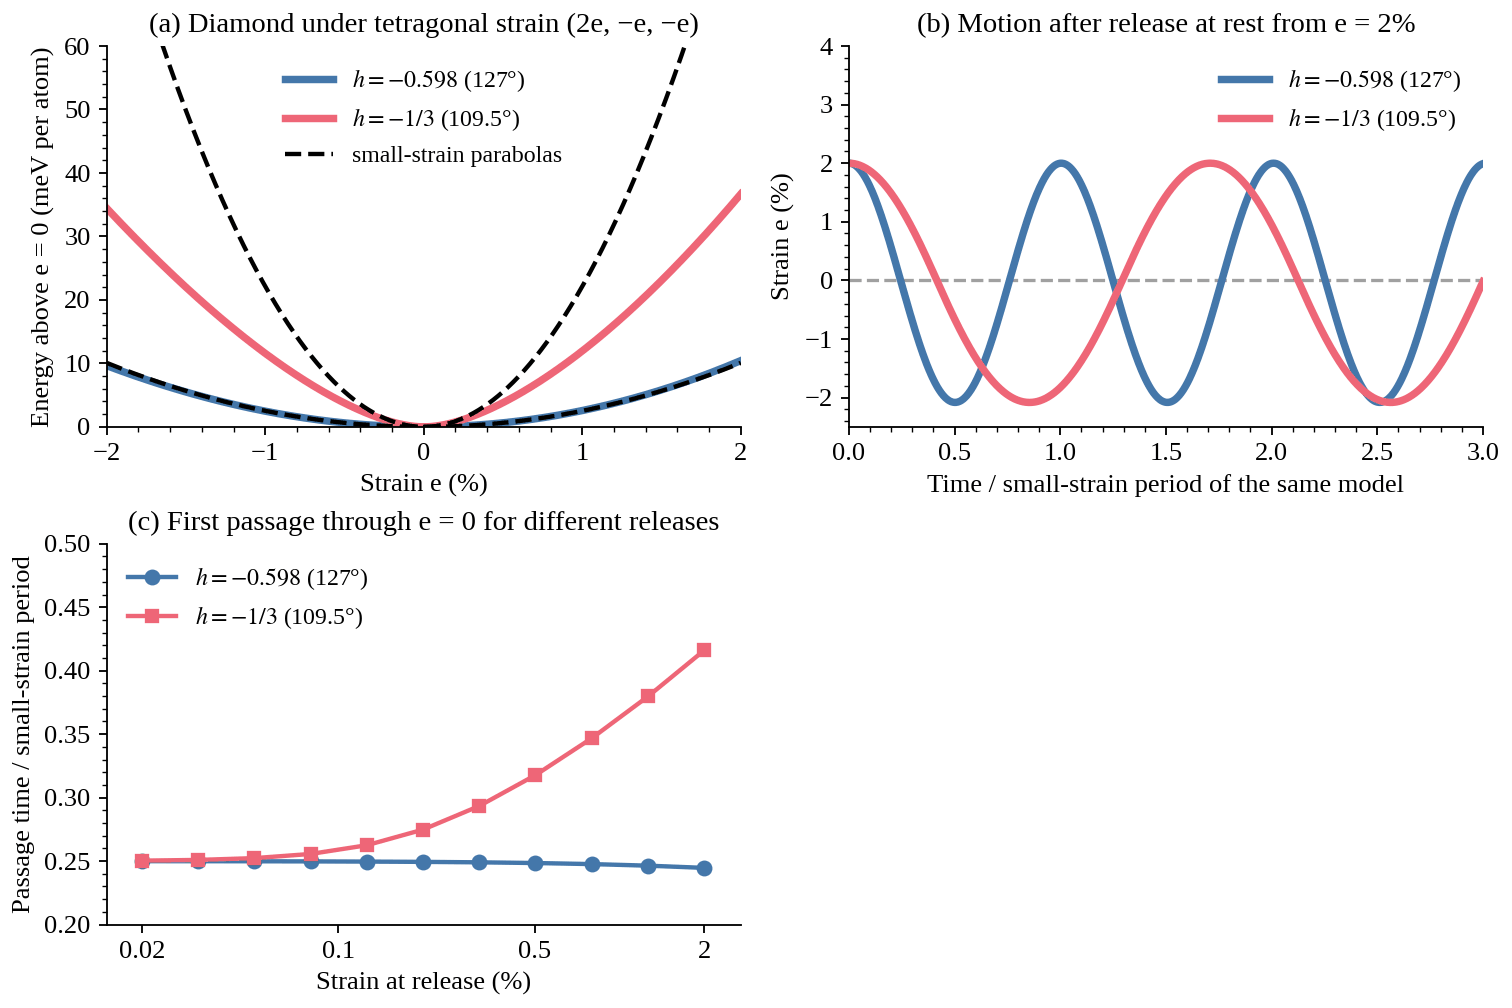

**Exercise**

The curves describe silicon in the diamond structure, calculated with the Tersoff potential. Here $h$ is the cosine at which the potential's angular penalty is least. The blue model uses the published value. The salmon model changes $h$ alone, which makes fcc lower in energy than diamond, so it serves as a test of the potential and not as a description of real silicon. The motion is a uniform strain $e$ with constant inertia and no damping.

A second program, meant to reproduce the salmon model, has been run for releases at 0.5% and 2%. Its passage times agree with the salmon squares in (c). Two explanations are open:

- **Core:** its well is the salmon one in (a), parabolic at the very bottom.
- **Power law:** its well is $E=C|e|^p$ all the way down, with constants $C$ and $p$.

You may run one more release, at 0.2% or at 0.05%. The passage time will be uncertain by 5%. Both programs use the same inertia and the same fixed time unit, the salmon model's small-strain period. Find $p$, check it against (a), and choose the run.

**Solution**

*Scaling.* For release at strain $a$, the speed in a power-law well scales as $a^{p/2}$ and the distance as $a$. The passage time therefore obeys

$$t\propto a^{q},\qquad q=1-\frac p2 .$$

*Exponent.* The squares at 0.5% and 2% lie near 0.32 and 0.42, so

$$q=\frac{\ln(0.42/0.32)}{\ln 4}\approx0.20,\qquad p\approx1.6 .$$

In (a), the salmon curve rises from about 12 meV at $e=1\%$ to about 37 meV at 2%. This gives $p\approx\log_2(37/12)\approx1.6$, in agreement.

*Predictions.* The power law is extrapolated from 0.5%; the core prediction is read from the squares.

| Release | Power law | Core |
|---|---|---|
| 0.2% | $0.32\,(0.4)^{0.20}\approx0.27$ | about 0.275 |
| 0.05% | $0.32\,(0.1)^{0.20}\approx0.20$ | about 0.25 |

At 0.2% the predictions differ by less than the uncertainty. At 0.05% they differ by about 0.05, while the uncertainty is only about 0.01. **Run the 0.05% release.** A result near 0.20 supports the power law, and one near 0.25 supports the core. A value clearly between them would suggest a core narrower than the one drawn.

*Why the test works.* The angular penalty grows quadratically with the mismatch in $\cos\theta$, but enters the bond strength raised to the power $n=0.787$. This gives an energy close to $|e|^{2n}=|e|^{1.57}$. A small constant in the penalty rounds the tip into a parabola, whose passage time no longer depends on amplitude. At 0.05% the energy itself is lost within the line width of (a), yet the passage time still reveals the shape of the well.